# Notes on the fluctuation law for acid–quencher neutralization

**Claim under comment.** Acid and quencher start as independent Poisson placements of density $n_0$ each, diffuse with the same $D$ and annihilate in pairs. In $d<4$ dimensions and in the limit of fast annihilation, the late acid density is

$$\langle a\rangle=\sqrt{\frac{n_0}{\pi}}\;(8\pi Dt)^{-d/4}.$$

Below, $\Lambda=\sqrt{8\pi Dt}$ is a length, so the claim reads $\langle a\rangle=\sqrt{n_0/\pi}\,\Lambda^{-d/2}$.

**Margin 1: what is averaged, and when.** Fix one initial placement. Let $a(\mathbf x,t)$ and $b(\mathbf x,t)$ be the acid and quencher densities averaged over the random diffusion paths. The model closes the reaction rate as $kab$ with constant $k$:

$$\partial_t a=D\nabla^2a-kab,\qquad \partial_t b=D\nabla^2b-kab .$$

Angle brackets then average over placements. The difference $\gamma=a-b$ obeys $\partial_t\gamma=D\nabla^2\gamma$, because the reaction term cancels. Hence $\gamma=\sum_i\pm G(\mathbf x-\mathbf x_i,t)$, with $G$ the diffusion kernel, plus for acid and minus for quencher.

**Margin 2: what dimensional analysis leaves open.** The quantities $n_0$, $D$, $k$, $t$ contain two independent dimensions, so $\langle a\rangle/n_0$ depends on two numbers,

$$M=n_0\Lambda^d,\qquad u=n_0kt .$$

For $k\to\infty$ it depends on $M$ alone, which fixes no exponent. The missing input is statistical. A Poisson variance is proportional to $n_0$, so a residual set by its square root scales as $\sqrt{n_0}$. This forces $\langle a\rangle/n_0\propto M^{-1/2}$, and therefore $t^{-d/4}$.

**Margin 3: the prefactor, and a bound.** The two species contribute equally to the variance of $\gamma$:

$$\sigma^2=2n_0\int G^2\,d^dx=2n_0\Lambda^{-d}.$$

Since $b\ge0$, we have $a\ge\max(\gamma,0)$ for every $k$. When many kernels overlap, $\gamma$ is Gaussian to leading order and

$$\langle a\rangle\ \ge\ \langle\max(\gamma,0)\rangle=\frac{\sigma}{\sqrt{2\pi}}=\sqrt{\frac{n_0}{\pi}}\,\Lambda^{-d/2}.$$

The claimed law is thus a floor. For $k\to\infty$ acid and quencher cannot coexist at a point, $ab=0$, and the floor is attained.

**Margin 4: large and small $M$, with $k\to\infty$ taken first.** For large $M$ the correction comes from the fourth cumulant, $\kappa_4=2n_0\int G^4\,d^dx$. Its ratio to $\sigma^4$ is $1/[2n_0(4\pi Dt)^{d/2}]$. The Edgeworth expansion lowers the mean modulus of a symmetric variable by the fraction $\kappa_4/(24\sigma^4)$, so

$$\langle a\rangle=\frac{\sigma}{\sqrt{2\pi}}\left[1-\frac{2^{d/2}}{48M}+\dots\right].$$

For small $M$ the kernels barely overlap. An acid kernel loses to a quencher kernel at distance $r$ the shared weight $\int\min(G_1,G_2)\,d^dx=\operatorname{erfc}\!\big(r/4\sqrt{Dt}\big)$. Integrating over quencher positions in $d=3$ gives

$$\langle a\rangle=n_0\left[1-\frac{8\sqrt2}{3\pi}M+\dots\right].$$

The leading terms $n_0$ and $\sigma/\sqrt{2\pi}$ meet at $M=1/\pi$.

**Margin 5: how fast is "fast"?** Without fluctuations the rate equation $\dot n=-kn^2$ gives $n=n_0/(1+u)$, which tends to $1/(kt)$. Compare $\sigma$ with this density:

$$K=\frac{\sigma}{1/(kt)}=k\sigma t=\sqrt{\frac{2u^2}{M}}\ \propto\ t^{\,1-d/4}.$$

Below four dimensions $K$ grows, and the fast limit is reached at late times for any fixed $k>0$. At $d=4$ it stays constant. The leading laws $1/(kt)$ and $\sigma/\sqrt{2\pi}$ meet at $K=\sqrt{2\pi}$.

**Margin 6: small $K$.** Let $s=a+b$. Then $ab=(s^2-\gamma^2)/4$, and with $n=\langle a\rangle=\langle b\rangle$,

$$\dot n=-kn^2-\frac k4\left(\operatorname{var}s-\sigma^2\right).$$

To first order, fluctuations of $s$ diffuse like those of $\gamma$ but also decay at the rate $2kn$. This multiplies their variance by $(1+u)^{-4}$, so $\operatorname{var}s$ drops out for $u\gg1$. Put $n=1/(kt)+\delta$ and linearize:

$$\dot\delta=-\frac{2\delta}{t}+\frac{k\sigma^2}{4}\quad\Rightarrow\quad \delta=\frac{kt\,\sigma^2}{2(6-d)} .$$

The homogeneous solution, proportional to $t^{-2}$, falls faster for $d<4$. In the window $u\gg1$, $K\ll1$ the fluctuation correction is therefore

$$\langle a\rangle=\frac1{kt}\left[1+\frac{K^2}{2(6-d)}+\dots\right].$$

The premise is that fluctuations are already small compared with $n$ when $u\approx1$, that is, $M\gg1$ there. In $d=3$, write $k=8\pi DR$, which defines a capture length $R$. The premise then becomes $n_0R^3\ll1$.

**Margin 7: large $K$.** Acid and quencher now occupy separate domains and meet in thin layers around $\gamma=0$. Across a layer $\gamma=gx$, with $g=|\nabla\gamma|$, and the quasi-stationary balance is

$$Ds''=\frac k2\left(s^2-g^2x^2\right).$$

With $\ell^3=2D/(kg)$, $x=\ell\xi$ and $s=g\ell S$ it becomes $S''=S^2-\xi^2$, with $S\to|\xi|$ on both sides. Each unit of interface area carries the excess $Cg\ell^2$ in $s$, where $C=\int(S-|\xi|)\,d\xi$.

The constant $C$ can be bracketed. For $\xi>0$, $w=S-\xi$ satisfies $w''=(2\xi+w)w$, $w'(0)=-1$ and $w\to0$.

- Dropping $w$ from the bracket gives an Airy function that lies above $w$. A negative minimum of their difference would need a negative second derivative, which is impossible.
- Replacing $w$ in the bracket by the value of that upper function at $\xi=0$ gives a shifted Airy function below $w$, by the same argument.

Integrating both over the two sides yields 0.925 $<C<$ 1.62.

The interface area per volume follows from the Gaussian statistics. Each component of $\nabla\gamma$ has variance $\sigma^2/(4Dt)$ and is independent of $\gamma$ at the same point. The mean excess in $s$ is

$$\frac{C}{\sqrt{2\pi}\,\sigma}\left(\frac{2D}{k}\right)^{2/3}\langle g^{4/3}\rangle .$$

Evaluating the moment and halving for the acid share gives

$$\langle a\rangle=\frac{\sigma}{\sqrt{2\pi}}\left[1+\frac C2\,\frac{\Gamma(d/2+2/3)}{\Gamma(d/2)}\,K^{-2/3}+\dots\right].$$

The layer relaxes in a time of order $\ell^2/D$, which is of order $K^{-2/3}t$. This supports the stationary balance at large $K$.

**Margin 8: which $d$ belongs to a film?** Take a film of thickness $h$ whose two faces pass no flux. At depth $z$ the variance is

$$\sigma^2(z)=\frac{2n_0}{h\Lambda^2}\left[1+2\sum_{m\ge1}\cos^2\!\frac{m\pi z}{h}\;e^{-m^2\alpha}\right],\qquad \alpha=\frac{\pi\Lambda^2}{4h^2}.$$

Averaging the floor $\sigma(z)/\sqrt{2\pi}$ over depth gives two regimes:

$$\Lambda\ll h:\quad \sqrt{\frac{n_0}{\pi}}\,\Lambda^{-3/2}\left[1+\frac{q\Lambda}{\sqrt\pi\,h}\right],\qquad q=\int_0^\infty\!\left(\sqrt{1+e^{-y^2}}-1\right)dy,$$

$$\Lambda\gg h:\quad \sqrt{\frac{n_0}{\pi h}}\,\Lambda^{-1}\left[1+\tfrac12e^{-\alpha}\right].$$

Here $q$ is 0.386. The first correction comes from the reflected kernels near the faces, the second from the slowest depth mode. The leading terms meet at $\Lambda=h$. Beyond it the film follows the $d=2$ law with areal density $n_0h$.

**Margin 9: "equal densities" is a condition with a width.** Load acid at $n_0+\Delta/2$ and quencher at $n_0-\Delta/2$, so that $\sigma$ is unchanged. For $k\to\infty$ and Gaussian fluctuations,

$$\langle a\rangle=\frac{\sigma}{\sqrt{2\pi}}e^{-\Delta^2/2\sigma^2}+\frac\Delta2\left[1+\operatorname{erf}\frac{\Delta}{\sqrt2\,\sigma}\right].$$

For $|\Delta|\ll\sigma$ this is $\sigma/\sqrt{2\pi}+\Delta/2+\Delta^2/(2\sqrt{2\pi}\,\sigma)$. For $\Delta\gg\sigma$ it is $\Delta+\sigma^3e^{-\Delta^2/2\sigma^2}/(\sqrt{2\pi}\,\Delta^2)$. The crossover lies at $\Delta\approx\sigma$. Since $\sigma$ falls with time, any fixed acid excess eventually sets the residual.

**Margin 10: numbers for a low-loading resist.** The loading is $n_0=$ 0.01 nm⁻³ for each species. The model further assumes $D=$ 1 nm²/s, a capture length $R=$ 1 nm and a film thickness $h=$ 30 nm. All times and densities below belong to this model. The small parameter of Margin 6 is $n_0R^3=$ 0.010.

The crossovers are:

- $M=1/\pi$ in the bulk, for infinitely fast annihilation: $t=$ 0.400 s.
- From three to two dimensions, $t=h^2/(8\pi D)=$ 35.8 s.
- From rate-controlled to fluctuation-controlled decay in the film, $t=h/(8n_0R^2D)=$ 375 s.
- The same crossover in an unbounded bulk, $t=\pi/(8n_0^2R^4D)=$ 3930 s.

The film becomes two-dimensional before its kinetics cross over, so the third entry applies to it and the fourth does not. Confinement brings the fluctuation regime forward.

When does the rate equation fall below the fluctuation floor, in the film and in an unbounded bulk? The plot shows $n_0/(1+n_0kt)$ and both floors against time, the film's averaged over depth, with $n_0=$ 0.01 nm⁻³, $D=$ 1 nm²/s, $R=$ 1 nm and $h=$ 30 nm held fixed. The rate equation meets the higher film floor near 375 s, but the bulk floor only near 3930 s.

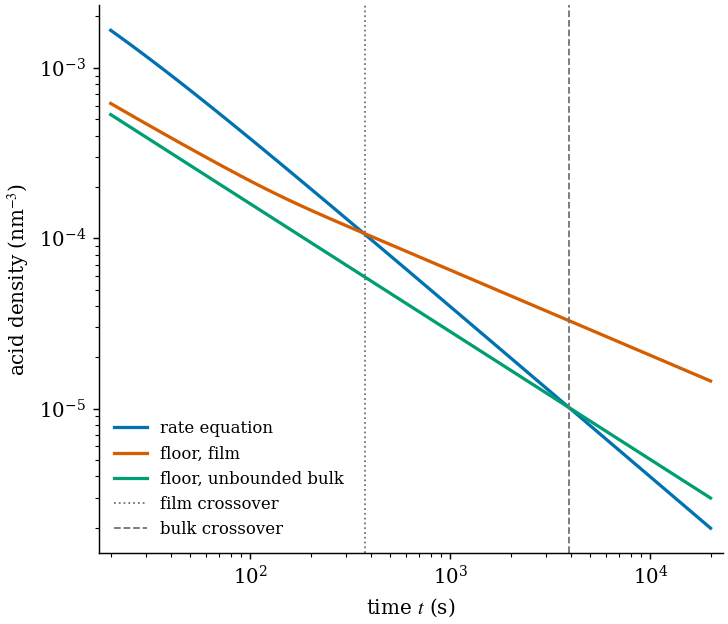

The table uses the film value $K=R\Lambda\sqrt{2n_0/h}$ and the depth-averaged floor of Margin 8.

| $t$ (s) | $K$ | $n_0/(1+n_0kt)$ (nm⁻³) | floor (nm⁻³) |
|---|---|---|---|
| 60 | 1.00 | 6.22 × 10⁻⁴ | 2.98 × 10⁻⁴ |
| 600 | 3.17 | 6.59 × 10⁻⁵ | 8.39 × 10⁻⁵ |
| 6000 | 10.0 | 6.63 × 10⁻⁶ | 2.65 × 10⁻⁵ |

In the first row the rate equation lies above the floor, so quoting the fluctuation law as the residual would understate it. In the other two rows the rate equation lies below the floor, which no value of $k$ permits. There the well-mixed description has failed.

At 6000 s the finite-rate term of Margin 7, taken with $d=2$, raises the floor by between 9.0 % and 16 %. At that time $\sigma$ equals 0.665 % of $n_0$. An acid excess of this size is enough to leave the balanced regime.